# Zak phase, Wannier centre and polarisation in one dimension

For an isolated band in one dimension, the Berry phase across the Brillouin zone fixes the centre of the band's Wannier functions. If the band is filled, it also fixes the electronic polarisation. This page derives both statements and a discrete form of the phase, then evaluates them for a Rice–Mele chain.

## Premises and conventions

- The crystal has period $a$, and $G=2\pi/a$. Electrons are independent, with charge $-e$ and $e>0$. One band and one spin are considered.
- The band is separated from all others by a gap at every $k$, and the Hamiltonian $H$ is smooth in its parameters.
- Bloch states are $\psi_k(x)=e^{ikx}u_k(x)$, with $u_k(x+a)=u_k(x)$ and $\langle u_k|u_k\rangle=1$. Inner products of $u$'s run over one cell. The $u_k$ are eigenstates of $H_k=e^{-ikx}He^{ikx}$.
- The periodic gauge is $\psi_{k+G}=\psi_k$, that is
$$u_{k+G}(x)=e^{-iGx}u_k(x).$$
- The Berry connection and Zak phase are
$$A(k)=i\langle u_k|\partial_k u_k\rangle,\qquad \gamma=\int_0^{G}A(k)\,dk .$$

**A smooth periodic gauge exists.** Let $\Pi_k$ project on the band, and let $\tilde u_k$ solve $\partial_k\tilde u_k=(\partial_k\Pi_k)\tilde u_k$, starting from a band state at $k=0$. The solution stays in the band and is smooth. Because the band is nondegenerate, $\tilde u_G=e^{-i\chi}e^{-iGx}\tilde u_0$ for some real $\chi$. The equation has the same form at $k+G$ after conjugation with $e^{-iGx}$, so this relation holds between $k$ and $k+G$ for every $k$. Then $u_k=e^{i\chi k/G}\tilde u_k$ is smooth and obeys the periodic gauge.

## Step 1: the Wannier centre

Define the Wannier function of the home cell by
$$w_0(x)=\frac{a}{2\pi}\int_0^G dk\,e^{ikx}u_k(x).$$

Take two functions built in this way from cell-periodic $f_k$ and $g_k$. Splitting $x$ into a cell index $m$ and a position within the cell, and using $\sum_m e^{i(k-k')ma}=G\,\delta(k-k')$ within one zone, gives
$$\langle f|g\rangle=\frac{a}{2\pi}\int_0^G dk\,\langle f_k|g_k\rangle. \tag{1}$$
With $f_k=g_k=u_k$ this yields $\langle w_0|w_0\rangle=1$.

Now use $x\,e^{ikx}=-i\partial_k e^{ikx}$ and integrate by parts:
$$x\,w_0=\frac{a}{2\pi}\Big\{-i\big[\psi_k(x)\big]_0^G+\int_0^G dk\,e^{ikx}\,i\partial_k u_k(x)\Big\}.$$
The bracket vanishes in the periodic gauge. Since $\partial_ku_k$ has finite norm throughout the zone, equation (1) shows that $xw_0$ is normalisable. It also gives the centre:
$$\boxed{x_c=\langle w_0|x|w_0\rangle=\frac{a}{2\pi}\,\gamma}\tag{2}$$

**The modulus.** Another smooth periodic gauge is $u_k\to e^{i\theta(k)}u_k$ with $\theta(k+G)=\theta(k)+2\pi n$ and integer $n$. Then $A\to A-\theta'$, so $\gamma\to\gamma-2\pi n$ and $x_c\to x_c-na$. The phase is defined modulo $2\pi$ and the centre modulo $a$. This is the freedom to choose which cell is called home.

## Step 2: polarisation

The Wannier functions, one per cell, span the band. A filled band therefore places one electron at each centre $x_c+ma$. Defining the electronic polarisation as the dipole $-ex_c$ per cell divided by $a$ gives
$$\boxed{P=-\frac{e\,x_c}{a}=-\frac{e\gamma}{2\pi}\pmod e}\tag{3}$$
for each filled band and spin. In one dimension $P$ has the unit of charge.

**Its changes are transported charge.** Let $H(t)$ vary in time while keeping period $a$, and let the states evolve by $i\hbar\,\partial_tu_k=H_k(t)u_k$. The periodic gauge is preserved, because $e^{-iGx}u_k$ obeys the evolution equation at $k+G$. Differentiating the connection gives
$$\partial_tA=i\langle\partial_tu_k|\partial_ku_k\rangle+i\langle u_k|\partial_k\partial_tu_k\rangle .$$
Inserting $\partial_tu_k=-iH_ku_k/\hbar$ turns this into
$$\partial_tA=-\tfrac1\hbar\langle u_k|H_k|\partial_ku_k\rangle+\tfrac1\hbar\langle u_k|(\partial_kH_k)|u_k\rangle+\tfrac1\hbar\langle u_k|H_k|\partial_ku_k\rangle .$$
The outer terms cancel. The remaining operator is the velocity, since
$$\tfrac1\hbar\partial_kH_k=e^{-ikx}\,\tfrac{i}{\hbar}[H,x]\,e^{ikx}.$$
A filled band has $dk/2\pi$ electrons per unit length in $dk$, so its current is
$$j=-e\int_0^G\frac{dk}{2\pi}\,\tfrac1\hbar\langle u_k|\partial_kH_k|u_k\rangle=-\frac{e}{2\pi}\frac{d\gamma}{dt}=\frac{dP}{dt}.$$

If the gap stays open and the change is slow, the adiabatic theorem makes the evolved states instantaneous band states up to a phase. That phase starts at zero and evolves continuously, so it has no winding in $k$ and leaves $\gamma$ unchanged. Equation (3), followed continuously, thus gives the charge that has passed.

**Choice of origin.** Moving the origin by $s$ changes $x_c$ to $x_c-s$ and $P$ to $P+es/a$. A compensating ionic charge $+e$ per cell contributes $-es/a$, so the total polarisation of the neutral cell is unchanged.

## Step 3: the overlap product

Take $k_j=jG/N$ and write $u_j=u_{k_j}$. For small $\Delta k=G/N$,
$$\langle u_k|u_{k+\Delta k}\rangle=1-iA(k)\Delta k+O(\Delta k^2).$$
The logarithms of the $N$ links add up to $-i\gamma+O(1/N)$. Hence
$$\boxed{\gamma=-\lim_{N\to\infty}\operatorname{Im}\ln\Big[\prod_{j=0}^{N-2}\langle u_j|u_{j+1}\rangle\;\langle u_{N-1}|e^{-iGx}u_0\rangle\Big]}\pmod{2\pi}\tag{4}$$
Each $u_j$ occurs once as a bra and once as a ket, so its phase cancels. The states may therefore come from a diagonalisation with arbitrary phases. The factor $e^{-iGx}$ in the last link imposes the periodic gauge.

## Step 4: the Rice–Mele chain

Each cell has orthonormal orbitals A and B at $x_A=-a/4$ and $x_B=+a/4$. The position operator is taken as diagonal in them, so cell integrals become sums over two components. The on-site energies are $+\Delta$ on A and $-\Delta$ on B. The hopping matrix elements are $t+\delta$ within a cell and $t-\delta$ between cells, with $t>0$ and $\delta\neq0$. Then
$$H_k=\begin{pmatrix}\Delta&h\\h^*&-\Delta\end{pmatrix},\qquad h=2t\cos\frac{ka}2+2i\delta\sin\frac{ka}2 .$$

The energies are $\pm\varepsilon$ with $\varepsilon=\sqrt{\Delta^2+|h|^2}$. The lower band has
$$u_k=\frac{e^{-ika/4}}{\sqrt{2\varepsilon(\varepsilon+\Delta)}}\begin{pmatrix}-h\\ \varepsilon+\Delta\end{pmatrix}.$$
Since $|h|>0$, the denominator never vanishes. Under $k\to k+G$, $h$ changes sign and the prefactor gains $-i$. The components are thus multiplied by $i$ and $-i$, which equal $e^{-iGx_A}$ and $e^{-iGx_B}$. The gauge is periodic.

Write $h=|h|e^{i\varphi}$. The prefactor contributes $a/4$ to $A$. The phase of $h$ contributes $-\varphi'$ times the weight on A, which is $|h|^2/[2\varepsilon(\varepsilon+\Delta)]=(\varepsilon-\Delta)/(2\varepsilon)$. The real amplitudes contribute nothing, by normalisation. So
$$A=\frac a4-\frac{\varepsilon-\Delta}{2\varepsilon}\,\varphi',\qquad \varphi'=\frac{2at\delta}{|h|^2}.$$

Across the zone $h$ runs from $2t$ through $2i\delta$ to $-2t$, so $\int_0^G\varphi'\,dk=\pi\,\mathrm{sgn}\,\delta$. Integrating $A$ gives
$$\gamma=\frac\pi2(1-\mathrm{sgn}\,\delta)+at\delta\Delta\int_0^G\frac{dk}{|h|^2\varepsilon}.\tag{5}$$

At $\Delta=0$ the phase is $0$ for $\delta>0$ and $\pi$ for $\delta<0$: the centre sits at the midpoint of the stronger bond. For $\delta>0$ and $\Delta>0$, the inequality $\Delta/\varepsilon<1$ gives $0<\gamma<\pi/2$. The centre then lies between the midpoint of the intracell bond and the low-energy site B.

## Numerical illustration

Take a model chain with assumed parameters $t=$ 1 eV, dimerisation $\delta=$ 0.3 eV, staggered potential $\Delta=$ 0.4 eV and period $a=$ 0.5 nm. With $\theta=ka/2$ and $q=4(t^2\cos^2\theta+\delta^2\sin^2\theta)$, equation (5) becomes
$$\gamma=2t\delta\Delta\int_0^\pi\frac{d\theta}{q\sqrt{\Delta^2+q}} .$$

| Quantity | Value |
|---|---|
| Zak phase $\gamma$ from (5) | 0.6460 rad |
| $\gamma$ from the product (4) with $N=$ 100 | 0.6461 rad |
| Wannier centre $x_c=a\gamma/2\pi$ | 0.05141 nm |
| $x_c$ from the position average of $w_0$ on a ring of 40 cells | 0.05141 nm |
| Site B, $x_B=a/4$ | 0.1250 nm |
| Electronic polarisation $P$, modulo $e$ | −0.1028 $e$ |

The ring entry is computed from the real-space amplitudes of $w_0$, without using the Berry connection. The centre is displaced from the bond midpoint at $x=0$ towards B. The electrons carry negative charge, so $P$ on this branch is negative for one filled band and one spin.

The staggered potential $\Delta$ moves the Wannier centre $x_c$, plotted here for several dimerisations $\delta$ at fixed $t=$ 1 eV and $a=$ 0.5 nm. Each curve starts at the bond midpoint for $\Delta=0$ and rises towards site B, more steeply at first for smaller $\delta$.

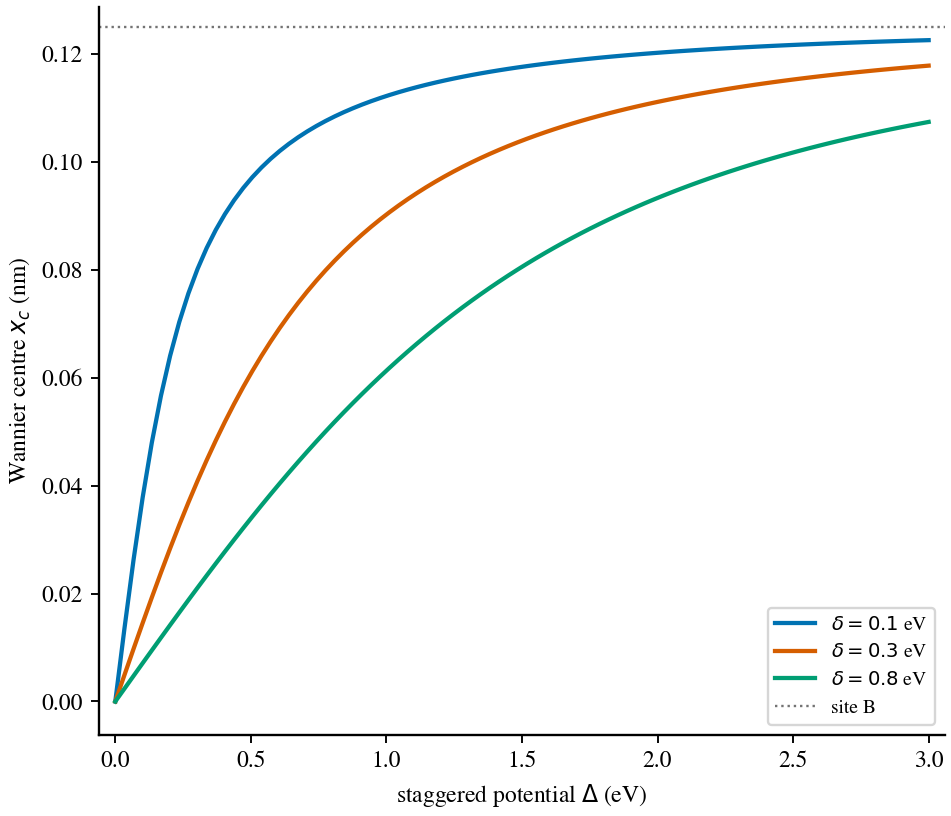

